# Leading anharmonic shift of oscillator levels from cubic and quartic terms

This page derives the leading correction to the harmonic levels $\hbar\omega(n+\tfrac12)$ when a cubic and a quartic term are added to the potential. The quartic term contributes in first order of perturbation theory and the cubic term in second order. The two contributions carry the same power of $\hbar$, so they have to be kept together.

## Premises and conventions

**Hamiltonian.** A nonrelativistic particle of mass $m$ moves on the whole $x$ axis, with

$$
H=\frac{p^2}{2m}+V(x),\qquad V(x)=\tfrac12 m\omega^2x^2+ax^3+bx^4,\qquad [x,p]=i\hbar . \tag{1}
$$

Here $\omega>0$, the coefficients $a$ and $b$ are real and contain no factorials, and energies are measured from $V(0)=0$.

**A single well.** We take $b>0$ and $9a^2<16\,m\omega^2b$. In the derivative $V'(x)=x\,(m\omega^2+3ax+4bx^2)$ the bracket then has a negative discriminant, so $V$ has one stationary point, the minimum at $x=0$. Since $V$ grows without bound in both directions, the spectrum is discrete, and in one dimension these bound levels are nondegenerate. We number them $n=0,1,2,\dots$ from the bottom.

**The expansion.** We expand in $\hbar$ at fixed $m$, $\omega$, $a$, $b$ and $n$. We assume that the level and its state have expansions in powers of the parameter $\lambda$ introduced in Step 1, and we match coefficients order by order (Rayleigh–Schrödinger perturbation theory). Convergence of the full series is not assumed.

## Step 1: Scale the Hamiltonian and count powers of ħ

Define the length $\ell$ and the ladder operators $d$ and $d^\dagger$ by

$$
\ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad x=\ell\,(d+d^\dagger),\qquad p=\frac{i\hbar}{2\ell}\,(d^\dagger-d).
$$

The commutator in (1) is equivalent to $[d,d^\dagger]=1$, and the harmonic part of $H$ becomes $\hbar\omega K_0$ with $K_0=d^\dagger d+\tfrac12$. Its orthonormal eigenstates obey

$$
K_0|n\rangle=(n+\tfrac12)|n\rangle,\qquad d|n\rangle=\sqrt n\,|n-1\rangle,\qquad d^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle .
$$

With the Hermitian operator $X=d+d^\dagger=x/\ell$, the full Hamiltonian is $H/\hbar\omega=K_0+AX^3+BX^4$, where the dimensionless couplings are

$$
A=\frac{a\ell^3}{\hbar\omega}=\frac{a\,\hbar^{1/2}}{(2m)^{3/2}\,\omega^{5/2}},\qquad
B=\frac{b\ell^4}{\hbar\omega}=\frac{b\,\hbar}{4m^2\omega^3}. \tag{2}
$$

The matrices of $K_0$ and $X$ contain no $\hbar$, so all dependence of $H/\hbar\omega$ on $\hbar$ sits in $A\propto\hbar^{1/2}$ and $B\propto\hbar$. Thus $B$ is of the same order as $A^2$. To keep track of this we write

$$
K(\lambda)=K_0+\lambda AX^3+\lambda^2BX^4 . \tag{3}
$$

By (2), a positive $\lambda$ amounts to replacing $\hbar$ by $\lambda^2\hbar$ in the couplings, and $\lambda=1$ gives back the original problem. A term of order $\lambda^j$ in an eigenvalue of $K$ therefore contributes to the energy at order $\hbar^{1+j/2}$.

## Step 2: Use parity to remove the odd orders

Let $\Pi$ be the reflection $x\to-x$. It satisfies $\Pi^2=1$, $\Pi X\Pi=-X$ and $\Pi|n\rangle=(-1)^n|n\rangle$, and it commutes with $K_0$. Inserting $\Pi^2$ on both sides of $X^3$ gives

$$
\langle n|X^3|n\rangle=-\langle n|X^3|n\rangle=0 .
$$

Applied to (3), the same reflection gives $\Pi K(\lambda)\Pi=K(-\lambda)$. The operators $K(\lambda)$ and $K(-\lambda)$ are unitarily equivalent, so their $n$th eigenvalues coincide. That eigenvalue, $\varepsilon(\lambda)$, is an even function of $\lambda$, and its expansion has no odd powers.

Consequently the energy expands in whole powers of $\hbar$. The harmonic energy is of order $\hbar$, the $\lambda^2$ term is of order $\hbar^2$, and the next term is of order $\hbar^3$.

## Step 3: Solve the eigenvalue equation through second order

Insert

$$
\varepsilon=\varepsilon_0+\lambda\varepsilon_1+\lambda^2\varepsilon_2+\dots,\qquad
|\psi\rangle=|n\rangle+\lambda|\psi_1\rangle+\lambda^2|\psi_2\rangle+\dots
$$

into $K(\lambda)|\psi\rangle=\varepsilon|\psi\rangle$, with $\varepsilon_0=n+\tfrac12$. We fix the normalisation and phase by $\langle n|\psi\rangle=1$, which makes every correction $|\psi_j\rangle$ orthogonal to $|n\rangle$. The coefficients of $\lambda$ and $\lambda^2$ give

$$
(K_0-\varepsilon_0)|\psi_1\rangle=(\varepsilon_1-AX^3)|n\rangle, \tag{4}
$$

$$
(K_0-\varepsilon_0)|\psi_2\rangle=(\varepsilon_1-AX^3)|\psi_1\rangle+(\varepsilon_2-BX^4)|n\rangle . \tag{5}
$$

Multiply (4) from the left by $\langle n|$. The left side vanishes because $\langle n|K_0=\varepsilon_0\langle n|$, so $\varepsilon_1=A\langle n|X^3|n\rangle=0$, in agreement with Step 2.

Next multiply (4) by $\langle k|$ with $k\ne n$. The left side is $(k-n)\langle k|\psi_1\rangle$, and we may divide by $k-n$ because the harmonic levels are nondegenerate:

$$
\langle k|\psi_1\rangle=A\,\frac{\langle k|X^3|n\rangle}{n-k}. \tag{6}
$$

Finally multiply (5) by $\langle n|$. The left side vanishes again, leaving $\varepsilon_2=B\langle n|X^4|n\rangle+A\langle n|X^3|\psi_1\rangle$. Expanding $|\psi_1\rangle$ with (6), and using that $X^3$ is Hermitian, we obtain

$$
\varepsilon_2=B\,\langle n|X^4|n\rangle+A^2\sum_{k\ne n}\frac{|\langle k|X^3|n\rangle|^2}{n-k}. \tag{7}
$$

The first term is the first-order shift from the quartic potential, and the second is the second-order shift from the cubic potential.

## Step 4: Find the matrix elements

All the elements in (7) follow from repeated use of

$$
X|n\rangle=\sqrt n\,|n-1\rangle+\sqrt{n+1}\,|n+1\rangle .
$$

On a second application, two paths return to $|n\rangle$: down then up with weight $n$, and up then down with weight $n+1$. Hence

$$
X^2|n\rangle=\sqrt{n(n-1)}\,|n-2\rangle+(2n+1)|n\rangle+\sqrt{(n+1)(n+2)}\,|n+2\rangle . \tag{8}
$$

On a third application, the state $|n-1\rangle$ is reached from $|n-2\rangle$ and from $|n\rangle$, with total coefficient

$$
(n-1)\sqrt n+(2n+1)\sqrt n=3n^{3/2}.
$$

The state $|n+1\rangle$ is reached from $|n\rangle$ and from $|n+2\rangle$, with total coefficient

$$
(2n+1)\sqrt{n+1}+(n+2)\sqrt{n+1}=3(n+1)^{3/2}.
$$

The states $|n\pm3\rangle$ are each reached by one path, so

$$
\begin{aligned}
X^3|n\rangle={}&\sqrt{n(n-1)(n-2)}\,|n-3\rangle+3n^{3/2}\,|n-1\rangle\\
&+3(n+1)^{3/2}\,|n+1\rangle+\sqrt{(n+1)(n+2)(n+3)}\,|n+3\rangle .
\end{aligned} \tag{9}
$$

Whenever a label in (8) or (9) would be negative, its coefficient is zero. Both formulas therefore hold for $n=0,1,2$ as they stand.

## Step 5: Evaluate the quartic term

Since $X^2$ is Hermitian, $\langle n|X^4|n\rangle$ is the squared norm of the vector $X^2|n\rangle$. The three states in (8) are orthonormal, so we add the squares of their coefficients:

$$
\langle n|X^4|n\rangle=n(n-1)+(2n+1)^2+(n+1)(n+2)=6n^2+6n+3 . \tag{10}
$$

## Step 6: Evaluate the cubic term

By (9), the sum in (7) has four terms, $k=n-3,\ n-1,\ n+1,\ n+3$. Their denominators $n-k$ are $3,\ 1,\ -1,\ -3$. Grouping the terms with equal $|n-k|$ gives

$$
\sum_{k\ne n}\frac{|\langle k|X^3|n\rangle|^2}{n-k}
=\frac{n(n-1)(n-2)-(n+1)(n+2)(n+3)}{3}+9\left[n^3-(n+1)^3\right].
$$

The $n^3$ terms cancel within each group. The first group is

$$
\frac{(n^3-3n^2+2n)-(n^3+6n^2+11n+6)}{3}=-(3n^2+3n+2),
$$

and the second is $-(27n^2+27n+9)$. Their sum is

$$
\sum_{k\ne n}\frac{|\langle k|X^3|n\rangle|^2}{n-k}=-(30n^2+30n+11). \tag{11}
$$

In each group the state above $|n\rangle$ has the larger matrix element, which makes the total negative for every $n$.

## Step 7: Restore the units

Substituting (10) and (11) into (7) gives

$$
\varepsilon_2=6B\left(n^2+n+\tfrac12\right)-30A^2\left(n^2+n+\tfrac{11}{30}\right).
$$

Set $\lambda=1$ and multiply by $\hbar\omega$. From (2), $\hbar\omega B=\tfrac14\,b\,(\hbar/m\omega)^2$ and $\hbar\omega A^2=\tfrac18\,(a^2/\hbar\omega)(\hbar/m\omega)^3$. Under the premises stated at the top, the level is

$$
\boxed{
\begin{aligned}
E_n={}&\hbar\omega\left(n+\tfrac12\right)+\frac{3b}{2}\left(\frac{\hbar}{m\omega}\right)^2\left(n^2+n+\tfrac12\right)\\
&-\frac{15}{4}\,\frac{a^2}{\hbar\omega}\left(\frac{\hbar}{m\omega}\right)^3\left(n^2+n+\tfrac{11}{30}\right)+O(\hbar^3).
\end{aligned}} \tag{12}
$$

Both corrections are of order $\hbar^2$, because the energy denominator $\hbar\omega$ removes one of the three powers of $\hbar$ in the cubic term. The quartic correction raises every level, since $b>0$. For $a\ne0$ the cubic correction lowers every level, whichever sign $a$ has.

## Consequences for the level spacing

Write $n^2+n=(n+\tfrac12)^2-\tfrac14$. The two polynomials in (12) become $(n+\tfrac12)^2+\tfrac14$ and $(n+\tfrac12)^2+\tfrac{7}{60}$, so that through order $\hbar^2$

$$
E_n=E_*+\hbar\omega\left(n+\tfrac12\right)-\chi\left(n+\tfrac12\right)^2, \tag{13}
$$

with two constants that have the dimension of energy:

$$
\chi=\left(\frac{\hbar}{m\omega}\right)^2\left(\frac{15a^2}{4m\omega^2}-\frac{3b}{2}\right),\qquad
E_*=\left(\frac{\hbar}{m\omega}\right)^2\left(\frac{3b}{8}-\frac{7a^2}{16m\omega^2}\right). \tag{14}
$$

The constant $E_*$ shifts all levels alike and drops out of their differences. The spacing of neighbouring levels is

$$
E_{n+1}-E_n=\hbar\omega-2\chi\,(n+1). \tag{15}
$$

This spacing, taken through order $\hbar^2$ at fixed $n$, decreases from one level to the next when $\chi>0$, that is, when $5a^2>2m\omega^2b$, and increases when the inequality is reversed. At this order the spacings depend on $a$ and $b$ through the single combination $\chi$, so they cannot determine the two coefficients separately.

## Check against the Morse potential

A further term proportional to $x^s$ in the potential would enter (3) with the factor $\lambda^{s-2}$, by the scaling of Step 1. For $s\ge5$ it appears in neither (4) nor (5). Under the same expansion premise, (12) therefore gives the $\hbar^2$ term for a smooth well whose cubic and quartic Taylor coefficients are $a$ and $b$.

Take the Morse potential of depth $D>0$ and inverse range $\beta>0$:

$$
V_{\mathrm M}(x)=D\left(1-e^{-\beta x}\right)^2=D\beta^2x^2-D\beta^3x^3+\tfrac{7}{12}D\beta^4x^4+\dots
$$

Comparison with (1) gives

$$
m\omega^2=2D\beta^2,\qquad a=-D\beta^3,\qquad b=\tfrac{7}{12}D\beta^4 . \tag{16}
$$

The ratio $a^2/(m\omega^2b)$ equals $\tfrac67$. This is below $\tfrac{16}{9}$, so the polynomial cut off after $x^4$ is a single well, and above $\tfrac25$, so $\chi>0$. Inserting $a^2/m\omega^2=\tfrac12D\beta^4$ into (14) yields

$$
\chi=\left(\frac{\hbar}{m\omega}\right)^2D\beta^4\left(\frac{15}{8}-\frac78\right)=\frac{(\hbar\omega)^2}{4D},\qquad
E_*=\left(\frac{\hbar}{m\omega}\right)^2D\beta^4\left(\frac{7}{32}-\frac{7}{32}\right)=0 .
$$

With these values (13) reproduces the known bound spectrum of the Morse potential on the whole line, $\hbar\omega(n+\tfrac12)-(\hbar\omega)^2(n+\tfrac12)^2/4D$ for $n+\tfrac12<2D/\hbar\omega$. The quartic term taken alone would give $\chi$ the wrong sign.

## Numerical illustration: a model of the N₂ stretch

Consider two nitrogen atoms, each of mass $M=$ 14.003 amu, bound by a single potential curve and carrying no rotational angular momentum. After the centre of mass is separated, the radial equation has the form of a one-dimensional problem with reduced mass $m=M/2=$ 7.0015 amu. The coordinate $x$ is the bond extension, and the model lets it range over the whole line.

We take the coefficients from (16), with an assumed depth $D=$ 10 eV and an assumed inverse range $\beta=$ 2.7 Å⁻¹. The numbers below belong to this model and are not measured properties of N₂. Energies quoted in cm⁻¹ are divided by $2\pi\hbar c$, where $c$ is the speed of light.

| Quantity | Value |
|---|---|
| Force constant $m\omega^2$ | 2336 N/m |
| Cubic coefficient $a$ | −197 eV/Å³ |
| Quartic coefficient $b$ | 310 eV/Å⁴ |
| Harmonic quantum $\hbar\omega$ | 2379.7 cm⁻¹ |
| Length $\ell$ | 0.0318 Å |
| Coupling $A$ | −0.0215 |
| Coupling $B$ | 0.00108 |

The next table lists the three terms of (12) and their sum. For comparison, the numerical column gives $\hbar\omega$ times the eigenvalues of $K(1)$, found by diagonalisation with $X$ replaced by its matrix in the lowest 40 harmonic states. A basis of 30 states gives the same values to the digits shown. All energies are in cm⁻¹.

| $n$ | Harmonic | Quartic | Cubic | Sum (12) | Numerical | Numerical minus sum |
|---|---|---|---|---|---|---|
| 0 | 1189.83 | 7.68 | -12.07 | 1185.44 | 1185.66 | 0.23 |
| 1 | 3569.48 | 38.40 | -77.89 | 3529.98 | 3532.33 | 2.34 |
| 2 | 5949.13 | 99.83 | -209.53 | 5839.43 | 5849.13 | 9.71 |
| 3 | 8328.78 | 191.98 | -406.99 | 8113.76 | 8140.12 | 26.36 |

The last column is the remainder of (12) for the quartic polynomial (1). Over these four levels it grows with $n$ and stays below a fifth of the net anharmonic shift in magnitude. Repeating the diagonalisation with $\hbar$ halved at fixed $m$, $\omega$, $a$ and $b$ divides the ground-state remainder by 8.09, close to the factor 8 that belongs to a term of order $\hbar^3$.

In every row the negative cubic shift outweighs the positive quartic shift. Equation (14) gives $\chi=$ 17.55 cm⁻¹, and by (15) the model's fundamental interval $E_1-E_0$ is 2344.5 cm⁻¹ through order $\hbar^2$, which lies 35.1 cm⁻¹ below the harmonic value.

The quartic coefficient $b$ is varied in the figure, with $m$, $\omega$ and $a$ held at the values of the N₂ model, to show how far the interval $E_1-E_0$ departs from $\hbar\omega$. Through order $\hbar^2$ the departure is the straight line $-2\chi$, which is negative at the model's $b=$ 310 eV/Å⁴ and changes sign at $b=5a^2/(2m\omega^2)=$ 664 eV/Å⁴, where the cubic and quartic contributions to the spacing cancel. The numerical curve comes from diagonalising $K(1)$, and its distance from the line is the contribution of the higher orders in $\hbar$.

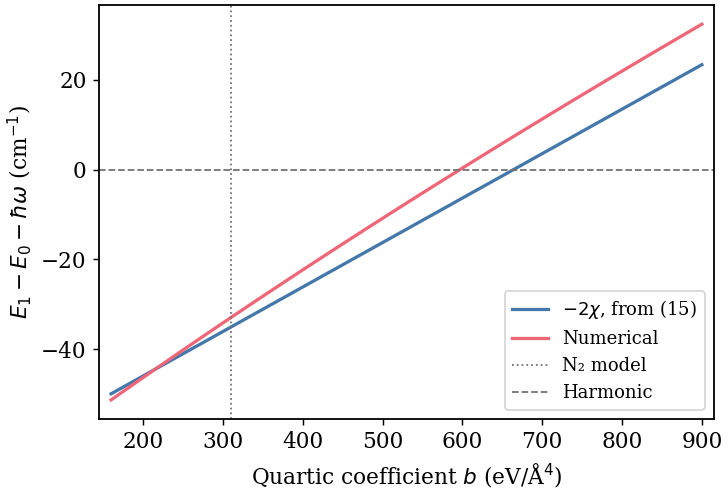

